# Predicting the next step of a slowing clock

A kinetic Monte Carlo simulation follows copper atoms hopping through silicon at 673 K, with rough typical values for the hop rate. For each hop it adds a random waiting time to a clock stored in double precision. Such a clock moves only in multiples of a spacing $h$, and $h$ doubles each time the reading passes a power of two in seconds. At large readings, many short waiting times are rounded away. The figure shows the average speed at which the clock then runs during a burst of hops.

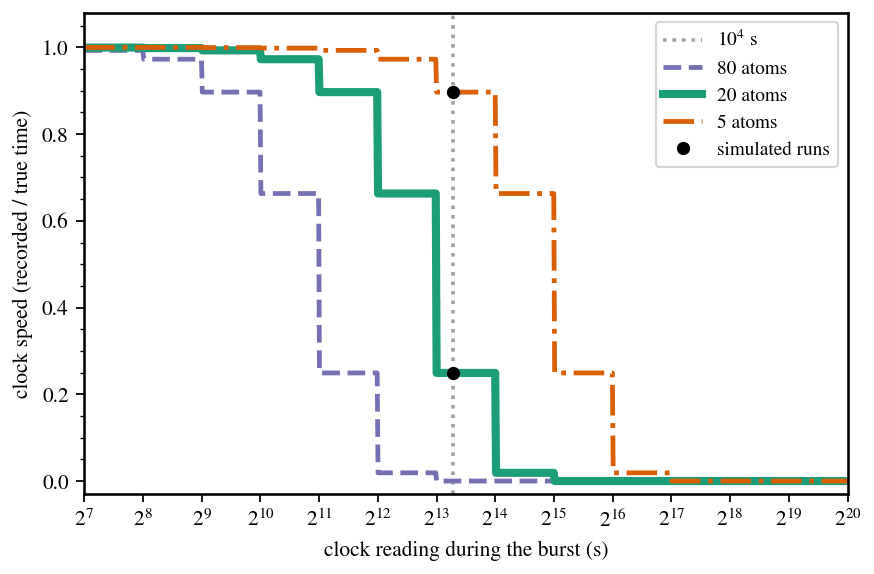

**Derivation.** If $n$ atoms each hop at rate $\Gamma$, the mean waiting time is $1/(n\Gamma)$. Its size relative to the spacing is captured by

$$x=\tfrac12\,h\,n\,\Gamma .$$

Averaging the rounding over exponentially distributed waiting times gives the clock speed

$$s(x)=\frac{x}{\sinh x}.$$

Each flat step in the figure has one value of $h$, so moving one step to the right doubles $x$. Since $\sinh 2x=2\sinh x\cosh x$,

$$s(2x)=\frac{2x}{2\sinh x\cosh x}=\frac{s(x)}{\cosh x}.$$

The ratio of two neighbouring heights is therefore $r_1=s(x)/s(2x)=\cosh x$. The next ratio is $r_2=\cosh 2x$, or

$$\boxed{r_2=2r_1^2-1}.$$

Two neighbouring heights fix every later one, without knowing $n$, $\Gamma$ or $h$.

**Test.** Start at the black dot on the orange curve. Its step lies at about 0.90 and the next one at about 0.66, so

$$r_1\approx\frac{0.90}{0.66}\approx1.36,\qquad r_2\approx2(1.36)^2-1\approx2.70 .$$

The third step should lie at $0.66/2.70\approx0.24$, uncertain by about 0.02 if each height is read to 0.01. Check it between $2^{15}$ and $2^{16}$ s.

The curves are drawn from $s(x)$, so this checks only the algebra. For a test against a simulation, look at the lower black dot. It has four times as many atoms as the upper dot at the same clock reading, hence four times the $x$, just like the third orange step. That dot comes from adding up a million random waiting times, and its height matches the prediction too.

**A new case.** How fast does the clock run with 10 atoms at $10^4$ s? Halving $n$ halves $x$, which is the same as moving one step to the left on the green curve from its dot. Read the height there. Its reciprocal, about 1.5, is the factor by which a diffusion coefficient comes out too large when correct displacements are divided by the recorded time.

The rule holds for a constant total hop rate and a burst that stays between two powers of two.